## A two-layer model of leakage through a purge curtain

A wafer carrier rotates beneath a fixed head, from a TiCl$_4$ zone through a purge zone to an ammonia zone. Let $x$ run along the carrier's motion from the edge of the TiCl$_4$ zone, and let $y$ run upward from the carrier across the gap $h$. The carrier moves at speed $U>0$. Purge gas is driven by pressure in the $-x$ direction, and $u$ is the mean speed of this pressure-driven part alone.

The premises are these:

- The flow is steady, laminar and fully developed, with no slip at either wall.
- The track is treated as straight, without radial flow or radial gradients.
- TiCl$_4$ is dilute, has a constant diffusivity $D$, and neither reacts nor sticks in the purge zone.
- The purge zone extends far beyond the length $L$ of interest, and the TiCl$_4$ concentration vanishes far inside it.

### General statement

The gas velocity along $x$ is

$$w(y)=U\left(1-\frac yh\right)-6u\,\frac yh\left(1-\frac yh\right),$$

with mean $U/2-u$. Define the net opposing speed $v=u-U/2$. If vertical diffusion makes the concentration $c$ uniform across the gap, the height-averaged balance is

$$D\,c''+v\,c'=0 .$$

For $v\neq0$ its solutions are $A+Be^{-vx/D}$; for $v=0$ they are $A+Bx$. A nonzero solution that vanishes far away requires $v>0$, and then

$$\frac{c(L)}{c(0)}=\exp\left[-\frac{(u-U/2)L}{D}\right],\qquad u>\frac U2 .$$

### Two layers

Divide the gap into two layers of thickness $h/2$. Averaging $w$ over each gives

$$w_1=\tfrac34U-u\ \text{(lower)},\qquad w_2=\tfrac14U-u\ \text{(upper)}.$$

The layer centres are $h/2$ apart, so a finite-difference diffusive flux gives the exchange rate $k=D/(h/2)^2=4D/h^2$. The balances are

$$Dc_1''-w_1c_1'+k(c_2-c_1)=0,\qquad Dc_2''-w_2c_2'+k(c_1-c_2)=0 .$$

Insert $c_i=C_ie^{-\lambda x}$ with $\lambda>0$:

$$(k-D\lambda^2-w_1\lambda)C_1=kC_2,\qquad (k-D\lambda^2-w_2\lambda)C_2=kC_1 .$$

Since $w_1+w_2=-2v$, these equations imply

$$\frac{C_2}{C_1}+\frac{C_1}{C_2}=2+\frac{2\lambda(v-D\lambda)}{k}.$$

For positive concentrations the left side is at least 2. Hence $0<\lambda\le v/D$, which requires $u>U/2$. The threshold holds at any finite exchange rate $k>0$.

### Closed solution

For $v>0$, set $\theta=\lambda D/v$, $a=2kD/v^2=8D^2/(hv)^2$ and $b=U^2/(16v^2)$. Eliminating $C_1$ and $C_2$ and removing the root $\lambda=0$ leaves

$$F(\theta)=\theta(1-\theta)^2+a(1-\theta)-b\theta=0 .$$

Because $F(0)=a>0$ and $F(1)=-b<0$, while $F\to\pm\infty$ as $\theta\to\pm\infty$, one root is negative, one lies between 0 and 1, and one exceeds 1. The middle root is the one with positive concentrations. With

$$P=\tfrac13+a+b,\qquad q=\tfrac2{27}+\tfrac a3-\tfrac{2b}3,$$

the substitution $\theta=\tfrac23+t$ gives $t^3-Pt+q=0$, and the middle root is

$$\theta=\frac23+2\sqrt{\frac P3}\,\cos\left[\frac13\arccos\left(-\frac{3q}{2P}\sqrt{\frac3P}\right)-\frac{2\pi}3\right].$$

When the entrance concentrations have the ratio $C_2/C_1$ of this mode, both layers are attenuated by $e^{-\theta vL/D}$.

Rearranging $F=0$ gives $a(1-\theta)=b\theta-\theta(1-\theta)^2<b$, so

$$0<1-\theta<\frac ba=\frac{U^2h^2}{128D^2}.$$

As $h\to0$ at fixed $U$, $u$ and $D$, vertical exchange becomes fast, $\theta\to1$, and the two-layer result becomes the general one.

### Numbers

Take a track radius of 0.15 m and 0.5 revolutions per second. Then $U=2\pi fr=$ 0.471 m/s, and the threshold is $U/2=$ 0.236 m/s. Let $u=$ 0.4 m/s and $L=$ 10 mm, with an assumed diffusivity $D=$ 2 cm²/s. The net opposing speed is $v=$ 0.164 m/s, and the general statement gives $c(L)/c(0)=$ 2.69 × 10⁻⁴.

| $h$ (mm) | $\theta$ | two-layer $c(L)/c(0)$ | two-layer / general |
|---|---|---|---|
| 1 | 0.95856 | 3.79 × 10⁻⁴ | 1.406 |
| 0.5 | 0.98928 | 2.94 × 10⁻⁴ | 1.092 |
| 0.25 | 0.99730 | 2.76 × 10⁻⁴ | 1.022 |

The last column equals $\exp[(1-\theta)vL/D]$. It exceeds 1 because $\theta<1$. Narrowing the gap brings the ratio towards 1, while the threshold stays at $u=U/2$.

The target ratio $c(L)/c(0)$ is varied in the plot, which shows the speed $u$ required to reach it, found by solving $F=0$ for $u$ at $\lambda=-\ln[c(L)/c(0)]/L$. The carrier speed $U=$ 0.471 m/s, the length $L=$ 10 mm and the diffusivity $D=$ 2 cm²/s are held fixed. A wider gap demands a faster purge for the same ratio below 1, but all the curves meet at the threshold $U/2$ as the ratio approaches 1.

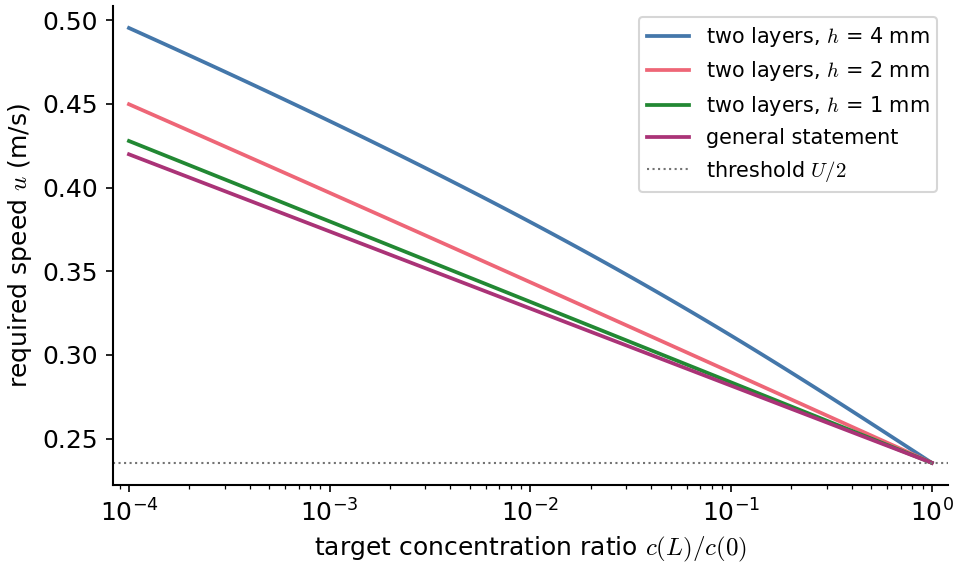

